\section*{Premises and conventions}

I want the largest number of inputs that a capacitive threshold gate can have when capacitor mismatch is the one source of error. The gate has $n$ binary inputs. Input $i$ drives one plate of a capacitor $C_i$, and the other plates all meet at a floating summing node. A comparator reads the voltage $V$ of this node. My premises are these.

\begin{enumerate}
\item Before each decision the summing node and all inputs are set to zero volts, and the node is then released. It carries no net charge afterwards.
\item Each input is then driven to $0$ or to $V_{DD}$ by an ideal voltage source. The capacitances do not depend on voltage.
\item The node has no parasitic capacitance, and the comparator draws no charge, has no offset and adds no noise.
\item The capacitances are $C_i=C_0(1+\delta_i)$ with a common nominal value $C_0>0$. The relative deviations $\delta_i$ are independent, with mean zero and the same standard deviation $s$. The sum of the capacitances is positive.
\end{enumerate}

The deviations are frozen at fabrication, so my averages run over fabricated gates, at one fixed input pattern. I write $S$ for the set of inputs that are high and $k$ for their number. The symbol $s$ refers to a single capacitor relative to its nominal value. The difference of two such relative deviations has the standard deviation $\sqrt2\,s$, because the variances of independent quantities add.

The gate shall return 1 when at least $m$ inputs are high, with $1\le m\le n$. I place the comparator threshold halfway between the nominal levels for $m-1$ and $m$ high inputs.

\section*{Node voltage from charge conservation}

The charge on the node side of capacitor $i$ is $C_i(V-V_i)$, where $V_i$ is the input voltage. The node is isolated and started without charge, so
\begin{equation}
\sum_{i=1}^{n} C_i\,(V-V_i)=0 .
\label{charge}
\end{equation}
I solve for $V$ and use $V_i=V_{DD}$ for $i$ in $S$ and $V_i=0$ otherwise:
\begin{equation}
V=V_{DD}\,\frac{\sum_{i\in S}C_i}{\sum_{i=1}^{n}C_i}.
\label{divider}
\end{equation}
A factor common to all capacitances cancels here. A gate whose capacitors are all too large by the same fraction therefore makes no level error, and $C_0$ drops out as well.

For equal capacitors the ratio is $k/n$. The nominal levels are $kV_{DD}/n$, their spacing is $V_{DD}/n$, and the distance from a level to the nearest threshold is
\begin{equation}
\Delta=\frac{V_{DD}}{2n}.
\label{halfstep}
\end{equation}

\section*{Level error for a given pattern}

I define the sums
\begin{equation}
D_S=\sum_{i\in S}\delta_i,\qquad
D_0=\sum_{i\notin S}\delta_i,\qquad
D=D_S+D_0 ,
\end{equation}
and the fraction $p=k/n$. Equation \eqref{divider} becomes $V/V_{DD}=(k+D_S)/(n+D)$. Subtracting the nominal level gives
\begin{equation}
\frac{V}{V_{DD}}-p=\frac{k+D_S-p(n+D)}{n+D}
=\frac{D_S-pD}{n+D},
\label{exacterror}
\end{equation}
since $pn=k$. No approximation has entered so far.

The numerator is already of first order in the deviations. To first order I may therefore replace the denominator by $n$. The factor that I drop is $1/(1+D/n)$, and $D/n$ has the standard deviation $s/\sqrt n$, so the expansion is one in a quantity of that size. With $D=D_S+D_0$ the first-order error is
\begin{equation}
\frac{V}{V_{DD}}-p\simeq\frac1n\Big[(1-p)D_S-pD_0\Big].
\label{linear}
\end{equation}
The two sums contain different capacitors and are independent. A high input enters with weight $1-p$ and a low input with weight $-p$. The low inputs matter because they belong to the divider too.

The variance of $D_S$ is $ks^2$ and that of $D_0$ is $(n-k)s^2$. I insert $k=np$ and $n-k=n(1-p)$:
\begin{align}
\frac{\sigma_V^2}{V_{DD}^2}
&=\frac{s^2}{n^2}\Big[np(1-p)^2+n(1-p)p^2\Big]\nonumber\\
&=\frac{s^2}{n}\,p(1-p)\Big[(1-p)+p\Big]
=\frac{s^2}{n}\,p(1-p).
\label{variance}
\end{align}
In terms of the number of high inputs this reads
\begin{equation}
\sigma_V=V_{DD}\,s\,\sqrt{\frac{k(n-k)}{n^3}} .
\label{sigmak}
\end{equation}

The ends of the range give a check. For $k=0$ the numerator of \eqref{divider} vanishes, and for $k=n$ it equals the denominator. The node then sits at $0$ or at $V_{DD}$ whatever the mismatch, and \eqref{sigmak} gives zero in both cases. Had I treated the denominator of \eqref{divider} as a fixed number, I would have found $\sigma_V=V_{DD}s\sqrt k/n$, which does not vanish at $k=n$. The correlation between numerator and denominator is what removes this error.

\section*{The worst level}

I complete the square,
\begin{equation}
p(1-p)=\frac14-\Big(p-\frac12\Big)^2\le\frac14 ,
\end{equation}
so the error is largest in the middle of the range, and
\begin{equation}
\sigma_V\le\sigma_{\max}=\frac{V_{DD}\,s}{2\sqrt n}.
\label{worst}
\end{equation}
For even $n$ the level $k=n/2$ exists and reaches the bound. For odd $n$ the two levels nearest to the middle have $k=(n\pm1)/2$. They give $k(n-k)=(n^2-1)/4$, so that the largest $\sigma_V$ is $\sigma_{\max}\sqrt{1-1/n^2}$.

The level error falls as $1/\sqrt n$, since more independent deviations are averaged. The half step \eqref{halfstep} falls as $1/n$. The margin thus shrinks faster than the error, and this difference sets a limit on $n$.

\section*{The fan-in limit}

By a $z$-sigma decision I mean that, for each fixed pattern, $z$ standard deviations of the level error fit into the half step. I ask for this at all levels, so that the same capacitor array can serve any threshold $m$. With \eqref{worst} and \eqref{halfstep} the condition is
\begin{equation}
z\,\frac{V_{DD}\,s}{2\sqrt n}<\frac{V_{DD}}{2n}.
\end{equation}
I multiply by the positive quantity $2n/V_{DD}$ and get $zs\sqrt n<1$. Both sides are positive, so squaring keeps the order:
\begin{equation}
\boxed{\;n<\frac{1}{(z\,s)^2}\;}
\label{limit}
\end{equation}
The supply voltage has cancelled, because the error and the step are both proportional to it. Halving $s$ raises the limit by a factor of four.

In this first-order treatment \eqref{limit} is necessary and sufficient for even $n$. For odd $n$ it is sufficient, and the factor $\sqrt{1-1/n^2}$ relaxes the condition to $n-1/n<1/(zs)^2$.

\section*{The same limit without linearising}

I can avoid the expansion of the ratio, because the comparator needs the sign of $V-V_{th}$ and not its size. Let $V_{th}=\theta V_{DD}$ with $\theta=(m-\tfrac12)/n$. The sum of all capacitances is positive, so I may multiply $V>V_{th}$ by it. The output is 1 exactly when
\begin{equation}
G=\frac{1}{C_0}\Big[\sum_{i\in S}C_i-\theta\sum_{i=1}^{n}C_i\Big]>0 .
\end{equation}
In terms of the deviations,
\begin{equation}
G=k-n\theta+(1-\theta)D_S-\theta D_0 .
\label{G}
\end{equation}
This is linear in the $\delta_i$ without any approximation. Its mean is $k-m+\tfrac12$, which is $+\tfrac12$ for $k=m$ and $-\tfrac12$ for $k=m-1$. Its variance is
\begin{align}
\sigma_G^2&=s^2\big[k(1-\theta)^2+(n-k)\theta^2\big]
=s^2\big[k-2k\theta+n\theta^2\big]\nonumber\\
&=\frac{s^2}{n}\big[k(n-k)+(n\theta-k)^2\big].
\label{varG}
\end{align}
The last step can be checked by expanding the square: the terms $-k^2$ and $+k^2$ cancel.

I first show that the two levels next to the threshold are the critical ones. The squared ratio of standard deviation to mean is
\begin{equation}
\frac{\sigma_G^2}{(k-n\theta)^2}=\frac{s^2}{n}\left[\frac{k(n-k)}{(k-n\theta)^2}+1\right].
\end{equation}
Above the threshold both $k/(k-n\theta)$ and $(n-k)/(k-n\theta)$ fall as $k$ grows, and so does their product. Below the threshold the same argument holds with high and low inputs exchanged. On each side the ratio is therefore largest at the level nearest to the threshold.

At these two levels $(n\theta-k)^2=\tfrac14$. The demand $z\sigma_G<\tfrac12$ becomes, after squaring and multiplying by $4n$,
\begin{equation}
z^2s^2\,\big[4k(n-k)+1\big]<n .
\label{exactcond}
\end{equation}
If the array has to serve every $m$, I take the largest bracket. It is $n^2$ for odd $n$, from $k=(n\pm1)/2$, and $n^2+1$ for even $n$, from $k=n/2$. Hence
\begin{equation}
n<\frac1{(zs)^2}\ \ (n\ \text{odd}),\qquad
n+\frac1n<\frac1{(zs)^2}\ \ (n\ \text{even}).
\label{parity}
\end{equation}
For odd $n$ the boxed limit is thus the full condition on the decision variable. For even $n$ the linearisation has cost the term $1/n$.

\section*{What the threshold position changes}

Condition \eqref{exactcond} also tells me what a gate with one fixed threshold needs. Take the AND function, $m=n$. The two critical levels are $k=n-1$ and $k=n$, with brackets $4n-3$ and $1$. If $zs\le\tfrac12$, then
\begin{equation}
z^2s^2(4n-3)\le n-\tfrac34<n ,\qquad z^2s^2\le\tfrac14<n ,
\label{and}
\end{equation}
and the demand is met for every $n$. The OR function, $m=1$, has the same brackets with high and low inputs exchanged. Under my premises mismatch then sets no limit on the fan-in of these two functions. The limit \eqref{limit} belongs to thresholds near the middle, and the majority function of an odd number of inputs meets it in full.

\section*{What independence contributes}

The criterion so far concerns one fixed pattern over many gates. I compare it with a guarantee for every pattern on every gate, given the hard bound $|\delta_i|\le d<1$. Let $n$ be even, let half of the capacitors have $\delta_i=+d$ and the others $\delta_i=-d$, and let the first half be high. Equation \eqref{divider} gives
\begin{equation}
\frac{V}{V_{DD}}=\frac{1+d}{(1+d)+(1-d)}=\frac12+\frac d2 .
\label{hard}
\end{equation}
The error $V_{DD}d/2$ has to be smaller than $V_{DD}/(2n)$, so the guarantee requires $n<1/d$. The inverse square in \eqref{limit} comes from averaging independent deviations, and it is lost when the pattern may be chosen to line them up.

\section*{Area-scaled capacitors}

Now I let the plate area $A$ of each input capacitor be the design variable. I think of the capacitor as $M$ parallel patches of area $a$, so that $A=Ma$. The patches have equal nominal capacitance and independent relative deviations $\varepsilon_j$ with mean zero and standard deviation $s_a$. The capacitances of the patches add, so the relative deviation of the whole is the mean of the $\varepsilon_j$:
\begin{equation}
\delta=\frac1M\sum_{j=1}^{M}\varepsilon_j,\qquad
s^2=\frac{M s_a^2}{M^2}=\frac{s_a^2\,a}{A}.
\end{equation}
I collect the constants in $\kappa=s_a\sqrt a$, which is a length, and have
\begin{equation}
s=\frac{\kappa}{\sqrt A}.
\label{area}
\end{equation}
Inserting this in \eqref{limit} gives
\begin{equation}
n<\frac{A}{z^2\kappa^2},\qquad\text{or}\qquad A>z^2\kappa^2 n .
\label{arealimit}
\end{equation}
The permitted fan-in is proportional to the area of one input capacitor. The area of the whole array, $A_{tot}=nA$, must then satisfy
\begin{equation}
A_{tot}>z^2\kappa^2n^2 ,
\label{total}
\end{equation}
and doubling the fan-in takes four times the array area.

The same result follows at fixed $A_{tot}$. With $A=A_{tot}/n$ the worst level error is
\begin{equation}
\sigma_{\max}=\frac{V_{DD}}{2\sqrt n}\,\kappa\sqrt{\frac{n}{A_{tot}}}=\frac{V_{DD}\,\kappa}{2\sqrt{A_{tot}}},
\end{equation}
which does not depend on $n$. Dividing a given area into more inputs leaves the error as it was and shrinks the step, and $z\sigma_{\max}<\Delta$ again yields $n<\sqrt{A_{tot}}/(z\kappa)$.

The area also fixes the energy. After the reset all capacitors are uncharged. When the $k$ inputs of $S$ rise, the supply delivers the charge $C_i(V_{DD}-V)$ to each of them. For nominal capacitors the energy taken from the supply is
\begin{equation}
E=V_{DD}\,k\,C_0\Big(V_{DD}-\frac kn V_{DD}\Big)=C_0V_{DD}^2\,\frac{k(n-k)}{n}.
\end{equation}
For even $n$ its largest value is $nC_0V_{DD}^2/4$, at $k=n/2$. With a capacitance per area $c_A$, so that $C_0=c_AA$, the bound \eqref{arealimit} turns this into
\begin{equation}
E_{\max}>\tfrac14\,c_A\,z^2\kappa^2\,n^2\,V_{DD}^2 .
\end{equation}
The level with the largest mismatch error is also the one that draws the most energy, since both contain the factor $k(n-k)$.

\section*{Numerical illustration}

I take a model gate with square input capacitors of side 250 nm, a supply of 1 V and the demand $z=6$. The mismatch coefficient is an assumed parameter, $\kappa=10$ nm, so the numbers below belong to the model.

For a square plate $\sqrt A$ is the side length, and \eqref{area} gives $s=4$ percent. The limit \eqref{limit} is
\begin{equation}
\frac1{(zs)^2}=17.4 .
\end{equation}
The largest whole number below it is $n=17$. I check this number and the next one in voltages.

\begin{center}
\begin{tabular}{lcc}
 & $n=17$ & $n=18$\\
\hline
half step $\Delta$ (mV) & 29.4 & 27.8\\
bound $\sigma_{\max}$ (mV) & 4.85 & 4.71\\
$z\sigma_{\max}$ (mV) & 29.1 & 28.3
\end{tabular}
\end{center}

In the first column $z\sigma_{\max}$ fits into the half step, and in the second it does not. The first fan-in is odd, so by \eqref{parity} the verdict holds for the decision variable $G$ without linearisation. The margin of $G$ at its worst level is $1/(s\sqrt n)=6.06$ standard deviations, above the demanded 6. The second fan-in is even, and there the margin is $1/(s\sqrt{n+1/n})=5.88$, which is too small.

The number of inputs $n$ is varied in the plot, which compares the half step $\Delta$ with $z\sigma_{\max}$ for plate sides of 250 nm and 500 nm, at fixed $V_{DD}=1$ V, $z=6$ and $\kappa=10$ nm. The half step falls more steeply than the error and drops below it at $n=17.4$ for the smaller plates. Doubling the plate side halves $s$ and moves the crossing to $n=69.4$.

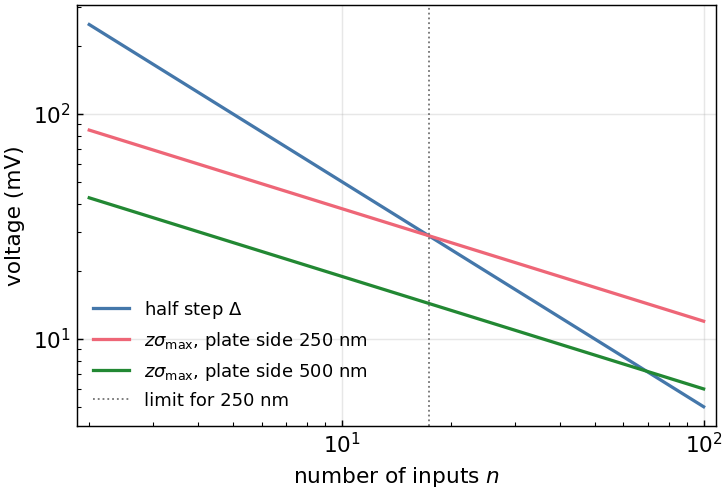

For a fan-in of 32 with the same $z$ and $\kappa$, \eqref{arealimit} asks for a plate side above $z\kappa\sqrt n=339$ nm. With the original plates $zs=0.240$, which is below $\tfrac12$, so by \eqref{and} a pure AND or OR gate made from them meets the demand at any fan-in. An array that must serve every threshold stops at 17 inputs.